Logarithmic growth of the full well of a pinned photodiode with illumination

1. Structure, conventions and premises

A pinned photodiode stores electrons in an n-type layer buried between two p-type regions: the pinning layer above (index j = 1) and the p layer below (j = 2). Both p regions are grounded. The n layer has area A, metallurgical thickness d and donor density ND, and the p regions have acceptor densities NA1 and NA2. With the transfer gate off, the n layer floats, so its voltage is set by the number N of electrons it holds.

We write q for the positive elementary charge, k for Boltzmann's constant, T for the temperature and VT = kT/q for the thermal voltage. The semiconductor has permittivity ε and intrinsic carrier density ni. The junction voltage V is the electron quasi-Fermi level of the n layer minus the hole quasi-Fermi level of the p regions, divided by q. Thus V < 0 is reverse bias, V > 0 is forward bias, and adding electrons raises V. A current is q times a number of electrons per unit time, and all counts and currents are mean values.

The full well Nsat is defined as the value at which N stops changing under constant illumination. It is derived from five premises.

P1. The temperature is uniform, the carriers obey Boltzmann statistics and the dopants are fully ionised. The two junctions are abrupt and planar, have no edge contribution and follow the depletion approximation. At zero bias a neutral part of the n layer remains between them.

P2. The junctions are ideal. Injection is low, and the quasi-Fermi levels are flat across the depletion regions. Thermal generation and recombination are confined to one boundary in each p region, which holds the electron density at its equilibrium value. This boundary lies a distance ℓj from the depletion edge, and ℓj is taken as independent of V. Electrons diffuse over that distance with coefficient D and follow V without delay. The charge of the injected minority carriers is left out of N.

P3. Light delivers electrons to the n layer as a photocurrent Iph that does not depend on V. The accompanying holes leave through the grounded p regions.

P4. Electrons have no escape path other than the two junctions. In particular, no current passes under the transfer gate.

P5. Around zero bias and up to the saturation voltage, the capacitance of the n layer is held at its zero-bias value C.

2. Stored electrons as a function of voltage

By Boltzmann statistics, junction j has the built-in voltage

φj = VT ln(NAj ND/ni²).   (1)

Let its depletion region reach a depth xj into the n layer and yj into the p region. The two space charges are equal and opposite, so ND xj = NAj yj. By Poisson's equation the field is triangular, with a peak of magnitude q ND xj/ε at the metallurgical junction. The potential drop φj − V is the area of that triangle, half the peak times the width xj + yj:

φj − V = q ND xj² (1 + ND/NAj)/(2ε).   (2)

Solving for xj, and calling its zero-bias value aj, gives for V < φj

xj(V) = aj √(1 − V/φj),   aj = √{2ε φj/[q ND (1 + ND/NAj)]}.   (3)

The stored electrons occupy the neutral part of the n layer, where their density is ND. That part has the thickness d − x1 − x2, so

N(V) = ND A [d − x1(V) − x2(V)].   (4)

The well is empty at the reverse bias where the two depletion regions meet. This bias, V = −Vpin, defines the pinning voltage Vpin. At V = 0 the two quasi-Fermi levels coincide, the diode is in thermal equilibrium, and it holds

Ndark = ND A (d − a1 − a2).   (5)

Differentiating (4) with the help of (3) gives the differential capacitance

Cd(V) = q dN/dV = C1/√(1 − V/φ1) + C2/√(1 − V/φ2),   (6)

where Cj = q ND A aj/(2φj). Substituting φj from (2) at V = 0 turns this into Cj = εA/(xj + yj), the parallel-plate capacitance of the zero-bias depletion region. The two junctions act in parallel, so C = Cd(0) = C1 + C2. Under P5, integrating q dN/dV = C from zero bias gives

N = Ndark + CV/q.   (7)

3. The escape current

With the quasi-Fermi levels separated by qV, Boltzmann statistics give the carrier product np = ni² exp(V/VT) throughout each depletion region. At the edge on the p side, low injection fixes the hole density at NAj. The electron density there is therefore nj exp(V/VT), where nj = ni²/NAj is its equilibrium value.

Let z be the distance from that edge into the p region. With no recombination along the way, the steady diffusion equation is d²n/dz² = 0. The straight line that joins the edge value to the value nj at z = ℓj is

n(z) = nj + nj [exp(V/VT) − 1] (1 − z/ℓj).   (8)

By Fick's law the electron flux away from the well is −D dn/dz = (D nj/ℓj)[exp(V/VT) − 1]. Holes injected into the n layer remove no electrons, because P2 allows no recombination there. Multiplying the flux by qA and adding the two junctions gives the ideal diode law for the escape current:

Iesc = Is [exp(V/VT) − 1],   Is = q A D ni² [1/(NA1 ℓ1) + 1/(NA2 ℓ2)].   (9)

In reverse bias Iesc is negative and approaches −Is, so the saturation current Is is also the dark current that fills an emptied well. In forward bias Iesc is positive and drains the well.

4. The full well

By P3 and P4, the photocurrent and the escape current account for every change in N:

q dN/dt = Iph − Is [exp(V/VT) − 1].   (10)

The right side falls steadily as V rises, and V rises with N by (4). There is therefore a single voltage Vsat at which the right side vanishes. Below Vsat the well gains electrons and above it the well loses them, so this steady state is stable.

Setting dN/dt = 0 gives exp(Vsat/VT) = 1 + Iph/Is, or

Vsat = VT ln(1 + Iph/Is).   (11)

For any positive photocurrent Vsat is positive. Filling does not stop at zero bias, because the escape current (9) is zero there. The diode has to go into forward bias until it loses electrons as fast as the light supplies them.

Inserting (11) into (7), with VT = kT/q, gives the result:

Nsat = Ndark + (C kT/q²) ln(1 + Iph/Is).   (12)

For brevity we define NT = C kT/q², the number of electrons that raises the voltage by VT, and r = Iph/Is. Then (12) reads Nsat = Ndark + NT ln(1 + r), and three consequences follow.

First, at r = 0 the full well is Ndark. This is the equilibrium content of the well. It differs from the dark signal that an emptied well collects in an exposure of length t, which by (10) is at most Is t/q.

Second, for r ≪ 1 the logarithm reduces to r, and the excess over Ndark grows linearly with the photocurrent.

Third, for two photocurrents Ia and Ib, subtraction removes Ndark:

Nsat(Ib) − Nsat(Ia) = NT ln[(Is + Ib)/(Is + Ia)].   (13)

When both currents are much larger than Is, the right side tends to NT ln(Ib/Ia). Each tenfold increase in photocurrent then adds NT ln 10 electrons. On a plot of Nsat against ln Iph, the slope gives C at a known temperature, and the extrapolated straight line crosses the level Ndark at Iph = Is.

Equation (12) holds under P1 to P5. Of these, low injection sets an upper limit on the photocurrent. In a region of doping Nx, the ratio of minority to majority carriers at saturation is at most (ni/Nx)² (1 + r). With Nmin the smallest of the three doping densities, the condition is

(ni/Nmin)² (1 + r) ≪ 1.   (14)

Comparison with (1) and (11) shows that (14) also keeps Vsat below both built-in voltages, as (3) requires.

5. Reaching the full well and leaving it

An emptied well first fills from N = 0 to Ndark in reverse bias. There the right side of (10) lies between Iph and Iph + Is, so this stage takes a time between q Ndark/(Iph + Is) and q Ndark/Iph.

In the forward-bias stage, (7) turns (10) into

C dV/dt = Iph + Is − Is exp(V/VT).

The substitution u = exp(−V/VT) makes this equation linear. Since du/dt = −(u/VT) dV/dt,

du/dt = −(u − u∞)/τ,   u∞ = 1/(1 + r),   τ = C VT/(Iph + Is).   (15)

Counting time from the passage through V = 0, where u = 1, the solution is u = u∞ + (1 − u∞) exp(−t/τ). By (7), Nsat − N = NT ln(u/u∞), and (1 − u∞)/u∞ = r. Hence

N(t) = Nsat − NT ln[1 + r exp(−t/τ)].   (16)

For a margin δ smaller than Nsat − Ndark, the well comes within δ electrons of Nsat after the further time

tδ = τ ln{r/[exp(δ/NT) − 1]}.   (17)

An exposure reaches the level (12) to within δ if it is at least as long as the two stages together.

Now let the light be switched off once the well is saturated. Equation (15) applies with Iph = 0, so u relaxes from 1/(1 + r) toward 1 with the time constant τd = C VT/Is, where r still refers to the earlier illumination. The solution is u = 1 − [r/(1 + r)] exp(−t/τd). The number of electrons lost after a time t in the dark is NT ln[(1 + r) u], or

Nlost(t) = NT ln{1 + r [1 − exp(−t/τd)]}.   (18)

At long times this tends to NT ln(1 + r), the whole excess over Ndark. The light-dependent part of the full well is thus sustained by the photocurrent, and a dark delay before charge transfer reduces it.

6. The error of a constant capacitance

Equation (11) was obtained without P5, so it can be inserted directly into (4). Subtracting (5) from (4), and using q ND A aj = 2Cj φj, gives

N − Ndark = Σj (2Cj φj/q) [1 − √(1 − V/φj)].

Multiplying and dividing each bracket by 1 + √(1 − V/φj) replaces it by (V/φj)/[1 + √(1 − V/φj)]. The full well without P5, written Nsat*, is therefore

Nsat* = Ndark + (Vsat/q) [C1 g(Vsat/φ1) + C2 g(Vsat/φ2)],   (19)

where g(s) = 2/[1 + √(1 − s)].

The function g equals 1 at s = 0, begins as 1 + s/4 and increases with s. Setting g = 1 recovers (12). The ratio of the two excess counts is an average of the two values of g with weights C1/C and C2/C. With φmin the smaller built-in voltage, it follows that

1 ≤ (Nsat* − Ndark)/(Nsat − Ndark) ≤ g(Vsat/φmin).   (20)

Equation (12) is thus a lower bound on the full well of the depletion model, and to first order the relative correction to the excess is at most Vsat/(4φmin). By the chain rule, the slope of Nsat* against ln Iph is [Cd(Vsat) VT/q] r/(1 + r). Because Cd grows with forward bias, the curve bends upward from the straight line.

7. What the accumulated transfer gate has to achieve

To replace P4 by a quantitative condition, we keep P5 and model the path under the gate as a p-type strip of acceptor density NG, length LG and cross-section S. It ends on a floating diffusion that absorbs every arriving electron. Let ψ be the electrostatic potential in the strip relative to neutral p material of the same doping. It may vary over the cross-section but is taken as constant along the length.

The electron density is (ni²/NG) exp[(ψ + V)/VT] at the entrance and zero at the exit. Fick's law, applied as in Section 3, gives the gate current Ig exp(V/VT), with

Ig = [q S D ni²/(NG LG)] ⟨exp(ψ/VT)⟩,   (21)

where the angle brackets denote the average over the cross-section. The hole density in the strip is NG exp(−ψ/VT). Accumulation means that it is at least NG, so ψ ≤ 0 and Ig is at most Ig,max = q S D ni²/(NG LG).

With the gate current subtracted from the right side of (10), the steady state obeys (Is + Ig) exp(V/VT) = Iph + Is. Taking the logarithm and using (7) gives

Nsat = Ndark + NT ln(1 + Iph/Is) − NT ln(1 + Ig/Is).   (22)

The gate path lowers the whole curve by an amount that does not depend on illumination. For an accumulated gate this amount is at most NT ln(1 + Ig,max/Is), and (22) reduces to (12) as Ig/Is tends to zero.

8. Numerical illustration

Consider a model pixel at T = 300 K with its transfer gate strongly accumulated. All the following parameters are assumed, so the results belong to the model.

Semiconductor: relative permittivity 12, ni = 10¹⁰ cm⁻³, D = 10 cm²/s.
Storage layer: A = 4 µm², d = 300 nm, ND = 5 × 10¹⁶ cm⁻³.
Pinning layer: NA1 = 10¹⁸ cm⁻³, ℓ1 = 0.1 µm.
Lower p layer: NA2 = 10¹⁶ cm⁻³, ℓ2 = 3 µm.
Gate strip: NG = 10¹⁷ cm⁻³, LG = 0.5 µm, S = 0.1 µm².

The thermal voltage is 25.9 mV. Equation (1) gives φ1 = 0.875 V and φ2 = 0.756 V, and (3) gives a1 = 149 nm and a2 = 57.8 nm. By (4) the well is empty at Vpin = 0.931 V, and by (5) it holds Ndark = 18703 electrons in equilibrium.

The junction capacitances are C1 = 2.72 fF and C2 = 1.23 fF, which add to C = 3.95 fF. Hence NT = 637 electrons, and the growth per decade is NT ln 10 = 1467 electrons. Equation (9) gives Is = 0.00278 fA, or 17.3 electrons per second.

For the gate, Ig,max/Is = 0.0115. By (22) the gate path lowers the full well by at most 7.3 electrons, less than a thousandth of Ndark. The remaining figures use P4, with Vsat from (11), Nsat from (12) and Nsat* from (19).

Iph (fA)     Vsat (mV)     Nsat     Nsat*
0     0     18703     18703
1     152     22454     22643
10     212     23919     24300
100     271     25386     26041
1000     331     26852     27878

Between successive illuminated rows, Nsat rises by NT ln 10 to within 1 %, while the steps of Nsat* grow with the capacitance.

The full well of the model pixel at T = 300 K is plotted against the photocurrent on a logarithmic axis, with Nsat from (12) and Nsat* from (19). In weak light the two curves coincide, and they level off at Ndark when Iph falls well below Is = 0.00278 fA. Well above Is, Nsat follows a straight line that rises by 1467 electrons per decade, while Nsat* bends upward from it because the capacitance grows with forward bias.

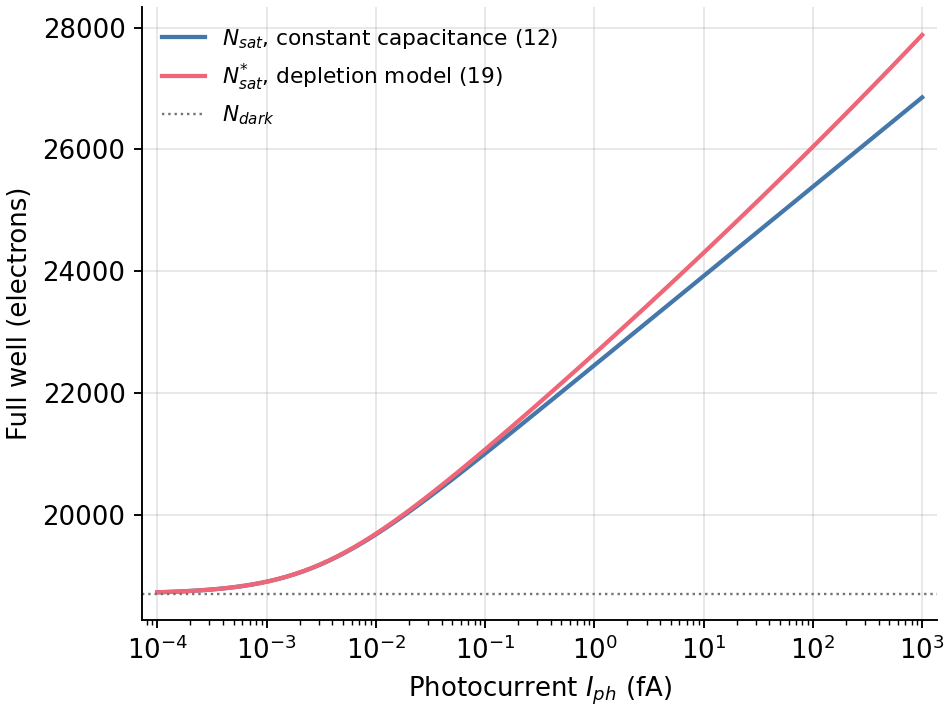

At the largest photocurrent, the left side of (14) is 3.6 × 10⁻⁷, so injection is low. The ratio in (20) is 1.13, below its bound of 1.14. The constant capacitance therefore puts the total count 3.7 % below Nsat*.

At this photocurrent the emptied well reaches Ndark in 3.00 ms. By (17) it comes within 10 electrons of Nsat after a further 1.73 ms. In steady light it then holds, by (12), 8150 electrons more than in equilibrium, an increase of 43.6 %. If the light is removed, τd is 36.7 s, and by (18) the well loses 1516 of these electrons in the first 1 ms.